# Loading law for the chamber etch rate

## Premises and notation

I consider a chamber clean in which atomic fluorine removes a deposited film. My results hold under four premises.

1. The chamber has a fixed volume $V$ and gas temperature $T$, and it is well mixed. The F number density $n$ is the same everywhere, next to the surfaces too, and the atoms arriving at a surface have a Maxwell velocity distribution at $T$.
2. At $t=0$ the density is zero. From then on a source delivers $G$ atoms per second, with $G$ constant and independent of the film area.
3. Pumping and recombination on the walls remove F at the rate $Ln$, with a constant loss conductance $L$ in m³/s. Surface that is uncovered during the clean consumes no F.
4. The film contains $N$ formula units per unit volume, lies on a flat surface and recedes along the normal. An incident F atom is consumed with a constant probability $\gamma$. Each consumed atom leaves in a volatile product, which takes $\nu$ F atoms per formula unit and does not redeposit.

I write $A$ for the area covered by film and $R$ for the thickness removed per unit time, counted positive.

## Problem 1. From the F density to the removal rate

*Define the surface reaction velocity $k$ so that the film consumes $kn$ atoms per unit area and time. Express $k$ through $\gamma$, and $R$ through $n$.*

**Solution.** Let $v_z$ be the velocity component toward the surface and $m$ the mass of an F atom. By premise 1 the incident flux is

$$\Gamma=n\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_z^2/2k_BT}\,dv_z=n\sqrt{\frac{k_BT}{2\pi m}},$$

where $k_B$ is the Boltzmann constant. The film consumes the fraction $\gamma$ of this flux, so

$$k=\gamma\sqrt{\frac{k_BT}{2\pi m}}. \tag{1}$$

In my convention both $\gamma$ and $k$ count F atoms consumed. A layer of thickness $dx$ holds $N\,dx$ formula units per unit area, and removing it takes $\nu N\,dx$ atoms per unit area. In the time $dt$ the film consumes $kn\,dt$ atoms per unit area. Equating the two gives

$$R=\frac{dx}{dt}=\frac{kn}{\nu N}, \tag{2}$$

where $x$ is the etched depth.

## Problem 2. The fluorine balance

*The pump has a volumetric speed $S$ at the chamber, and walls of area $A_w$ remove incident F with probability $\gamma_w$. Find $L$, and then $n(t)$ for a constant film area.*

**Solution.** The pump carries away $Sn$ atoms per second. The flux of Problem 1 also strikes the walls, which remove $k_wA_wn$ atoms per second, with $k_w$ given by (1) for the probability $\gamma_w$. Both losses are proportional to the same density, so their conductances add:

$$L=S+k_wA_w. \tag{3}$$

The film removes a further $kAn$ atoms per second. The chamber holds $Vn$ atoms, and therefore

$$V\frac{dn}{dt}=G-(L+kA)\,n. \tag{4}$$

For constant $A$ this is a linear equation with constant coefficients. Its solution with $n(0)=0$ is

$$n(t)=n_s\left(1-e^{-t/\tau}\right),\qquad n_s=\frac{G}{L+kA},\qquad \tau=\frac{V}{L+kA}. \tag{5}$$

The film thus acts as a second conductance $kA$ in parallel with $L$. It lowers the steady density $n_s$ and shortens the relaxation time $\tau$ by the same factor.

## Problem 3. The loading law

*Find the steady removal rate as a function of $A$. Find also the fraction of the supply that reacts with the film, and the sensitivity of the rate to each parameter.*

**Solution.** I insert $n_s$ in (2) and invert:

$$\boxed{\;\frac1R=\frac{\nu N\,(L+kA)}{kG}=\frac{\nu NL}{kG}+\frac{\nu N}{G}\,A\;} \tag{6}$$

This is the loading law: the reciprocal rate is linear in the film area. Its intercept defines the unloaded rate $R_{\max}$, reached as $A\to0$, where the density tends to $n_{\max}=G/L$. The ratio of intercept to slope defines an area $A_*$:

$$R=\frac{R_{\max}}{1+A/A_*},\qquad R_{\max}=\frac{kG}{\nu NL},\qquad A_*=\frac Lk. \tag{7}$$

At $A=A_*$ the film takes half of the supply and the rate is half of $R_{\max}$. For a general area the fraction taken by the film, which I call the utilisation, is

$$\eta=\frac{kAn_s}{G}=\frac{kA}{L+kA}. \tag{8}$$

The film volume removed per second is $RA=\eta G/(\nu N)$. It stays below $G/(\nu N)$ and approaches that value as $A/A_*\to\infty$. In this limit $R$ is set by the supply and no longer depends on $k$.

Logarithmic differentiation of (6), with the other parameters fixed each time, gives

$$\frac{\partial\ln R}{\partial\ln G}=1,\qquad \frac{\partial\ln R}{\partial\ln k}=-\frac{\partial\ln R}{\partial\ln L}=1-\eta,\qquad \frac{\partial\ln R}{\partial\ln A}=-\eta. \tag{9}$$

A more reactive surface depletes the gas that feeds it, and this is why the sensitivity to $k$ is reduced from 1 to $1-\eta$.

## Problem 4. What two rate readings determine

*Steady rates $R_1$ and $R_2$ are read at two different areas $A_1$ and $A_2$, with everything else unchanged and $\nu N$ known. Which of $G$, $L$ and $k$ follow?*

**Solution.** The straight line through the two points has slope $b$ and intercept $b_0$ given by

$$b=\frac{1/R_2-1/R_1}{A_2-A_1},\qquad b_0=\frac1{R_1}-bA_1.$$

Comparing with (6), I obtain

$$G=\frac{\nu N}{b},\qquad A_*=\frac Lk=\frac{b_0}{b}.$$

Multiplying $k$ and $L$ by a common factor leaves (6) unchanged at every area, so further steady rate readings cannot separate them. That factor does change the relaxation time. If I also know $V$, and $\tau$ at some area $A$, then (5) gives

$$k=\frac{V}{\tau\,(A_*+A)},\qquad L=kA_*.$$

## Problem 5. The clean time for any thickness profile

*The initial film has a nonuniform thickness with maximum $h_{\max}$, and a total volume $\Omega_0$. Find the time needed to remove it, and bound the error made by using the steady law (6) at each instant.*

**Solution.** Because $n$ is uniform, (2) makes every covered point recede at the same rate, and one depth $x(t)$ describes the whole film. The covered area $A(x)$ is the area on which the initial thickness exceeds $x$. The volume removed so far is

$$\Omega(x)=\int_0^xA(x')\,dx',\qquad \Omega(h_{\max})=\Omega_0.$$

Equation (4) holds with $A=A(x)$. I integrate it over time and use (2) in the form $n\,dt=(\nu N/k)\,dx$:

$$Gt=Vn+\frac{\nu NL}{k}\,x+\nu N\,\Omega(x). \tag{10}$$

Each atom supplied is thus in the gas, has been lost to pump and walls, or has reacted with the film.

I call the solution *quasi-steady* when the term $V\,dn/dt$ is dropped from (4), so that (6) applies at the current area. The quasi-steady time to reach the depth $x$ is

$$t_{\rm qs}(x)=\int_0^x\frac{dx'}{R}=\frac{\nu N}{G}\left[\frac{Lx}{k}+\Omega(x)\right].$$

Comparison with (10) shows that $t-t_{\rm qs}=Vn/G$. To bound this difference I note that (4) implies $V\,dn/dt\le G-Ln$. With the integrating factor $e^{Lt/V}$ this yields $n\le(G/L)(1-e^{-Lt/V})<G/L$. Hence, at every depth,

$$0\le t-t_{\rm qs}<\frac VL. \tag{11}$$

Setting $x=h_{\max}$ gives the quasi-steady clean time

$$t_c=\frac{h_{\max}}{R_{\max}}+\frac{\nu N\,\Omega_0}{G}. \tag{12}$$

The first term is the time to etch through the thickest point at the unloaded rate. The second is the time the source needs to deliver the fluorine that the film binds. Since $1/R$ is linear in $A$, two films with the same maximum thickness and the same volume have the same $t_c$, whatever their shapes.

## Problem 6. The endpoint trace of a disc

*A disc of radius $r_0$ and area $A_0=\pi r_0^2$ carries the thickness profile $h(r)=h_c-\Delta\,r^2/r_0^2$. The centre thickness is $h_c$, the edge thickness is $h_e$, and $\Delta=h_c-h_e>0$. Find the quasi-steady F density during clearing, and what remains when it reaches a fraction $f$ of $n_{\max}$.*

**Solution.** The disc stays covered until $x=h_e$. With the loading parameter $\beta=kA_0/L$, the density up to that moment is $n_{\max}/(1+\beta)$, and the edge clears at

$$t_e=\frac{h_e\,(1+\beta)}{R_{\max}}.$$

After that, film remains where $h(r)>x$, which is a central disc of area

$$A(x)=A_0\,\frac{h_c-x}{\Delta}. \tag{13}$$

Integrating the area over depth gives $\Omega_0=A_0(h_c+h_e)/2$. Then (12) gives the duration of the clearing stage,

$$t_c-t_e=\frac{\Delta\,(1+\beta/2)}{R_{\max}}. \tag{14}$$

For the trace I introduce $u=1+kA/L=n_{\max}/n$, so that $dx/dt=R_{\max}/u$. From (13), $du/dx=-\beta/\Delta$, and therefore

$$\frac{d(u^2)}{dt}=-\frac{2\beta R_{\max}}{\Delta}.$$

So $u^2$ falls linearly in time, from $(1+\beta)^2$ at $t_e$ to 1 at $t_c$. With $s=(t-t_e)/(t_c-t_e)$ running from 0 to 1,

$$\frac{n}{n_{\max}}=\Big[(1+\beta)^2-\beta(2+\beta)\,s\Big]^{-1/2}. \tag{15}$$

The density rises by the factor $1+\beta$ during clearing. The number of formula units removed per second is $kAn/\nu=(G-Ln)/\nu$, so the product flow falls as $n$ rises and vanishes at $t_c$.

A threshold $n=fn_{\max}$ with $1/(1+\beta)<f<1$ is crossed at $u=1/f$. The area, centre thickness and etch time that remain at the crossing are

$$A_f=A_*\left(\frac1f-1\right),\qquad h_f=\Delta\,\frac{A_f}{A_0},\qquad t_f=(t_c-t_e)\,\frac{f^{-2}-1}{\beta(2+\beta)}. \tag{16}$$

## Problem 7. Amorphous Si on a large-area showerhead

*A showerhead face, treated as a flat disc of radius 1 m, carries amorphous Si with the profile of Problem 6. The film is 1200 nm thick at the centre and 800 nm at the edge. The supply is $G$ = 5 × 10²¹ atoms/s, the gas temperature is 400 K, and the F mass is 18.998 amu. Take the reaction to be $\mathrm{Si+4F\to SiF_4}$, so that $\nu=4$.*

*For the model film assume $N$ = 5 × 10²⁸ m⁻³ and $\gamma$ = 0.002. For the model chamber assume $V$ = 0.5 m³, $S$ = 0.5 m³/s, $A_w$ = 6 m² and $\gamma_w$ = 0.0001. Find the loading line, the clean time, the effect of doubling $G$ or $k$, and the state of the film at an endpoint threshold $f$ = 0.7.*

**Solution.** The numbers below belong to this model film and chamber.

**Loading line.** Equation (1) gives $k$ = 0.334 m/s and $k_w$ = 0.0167 m/s, and (3) gives $L$ = 0.600 m³/s. The line (6) has the intercept 0.0719 s/nm and the slope 0.0400 s/(nm m²). These correspond to $R_{\max}$ = 13.9 nm/s and $A_*$ = 1.80 m². I evaluate the steady state for three trial areas and, in the last row, for the fully covered showerhead.

| $A$ (m²) | $\eta$ | $n_s$ (m⁻³) | $R$ (nm/s) | $1/R$ (s/nm) |
|---|---|---|---|---|
| 0.01 | 0.00553 | 8.29 × 10²¹ | 13.8 | 0.0723 |
| 1 | 0.357 | 5.35 × 10²¹ | 8.94 | 0.112 |
| 2 | 0.527 | 3.94 × 10²¹ | 6.58 | 0.152 |
| 3.14 | 0.636 | 3.03 × 10²¹ | 5.06 | 0.198 |

The showerhead is larger than $A_*$, with $\beta$ = 1.75, so its film takes more than half of the supply. The smallest trial area etches 2.73 times as fast as the covered showerhead.

The steady rate bends from the plateau $R_{\max}$ toward the supply limit $G/(\nu NA)$ as the film area grows, and these two asymptotes cross at $A_*$ = 1.80 m². I plot (7) at fixed $G$ = 5 × 10²¹ atoms/s and $L$ = 0.600 m³/s, for $k$ = 0.334 m/s and for twice that value. Doubling $k$ nearly doubles the rate of a small film but gains little for a large one, where both curves approach the same supply limit.

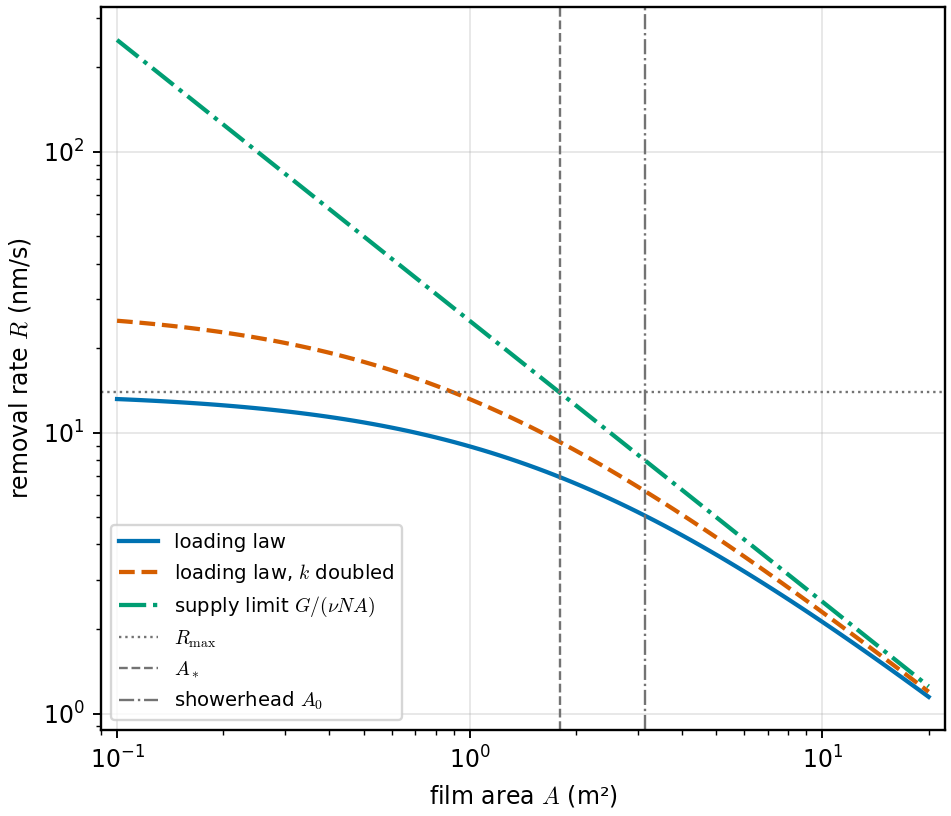

**Clean time.** The film volume is $\Omega_0$ = 3.14 cm³. In (12) the thickest point contributes 86.3 s and the fluorine demand of the film contributes 125.7 s, which gives $t_c$ = 212.0 s. The unloaded rate alone would underestimate this time by a factor of 2.46. The density builds up with $\tau$ = 0.303 s. By (11), the full balance (4) lengthens the clean by less than $V/L$ = 0.833 s, which is under one percent of $t_c$.

**Doubling a parameter.** Doubling $G$ halves both terms of (12) and gives 106.0 s. Doubling $k$ at fixed $L$ halves the first term and leaves the second, giving 168.8 s. At the given supply, no increase of $k$ brings the clean time below 125.7 s.

**Endpoint.** In the quasi-steady solution the edge clears at $t_e$ = 158.1 s. Over the next 53.9 s the F density rises along (15) from 3.03 × 10²¹ m⁻³ to 8.33 × 10²¹ m⁻³, while the SiF₄ flow falls from 7.95 × 10²⁰ molecules per second to zero. When the density crosses the threshold $f$ = 0.7, (16) leaves a central patch of 0.770 m², with 98.1 nm of silicon at its centre. Clearing the showerhead takes a further 8.57 s.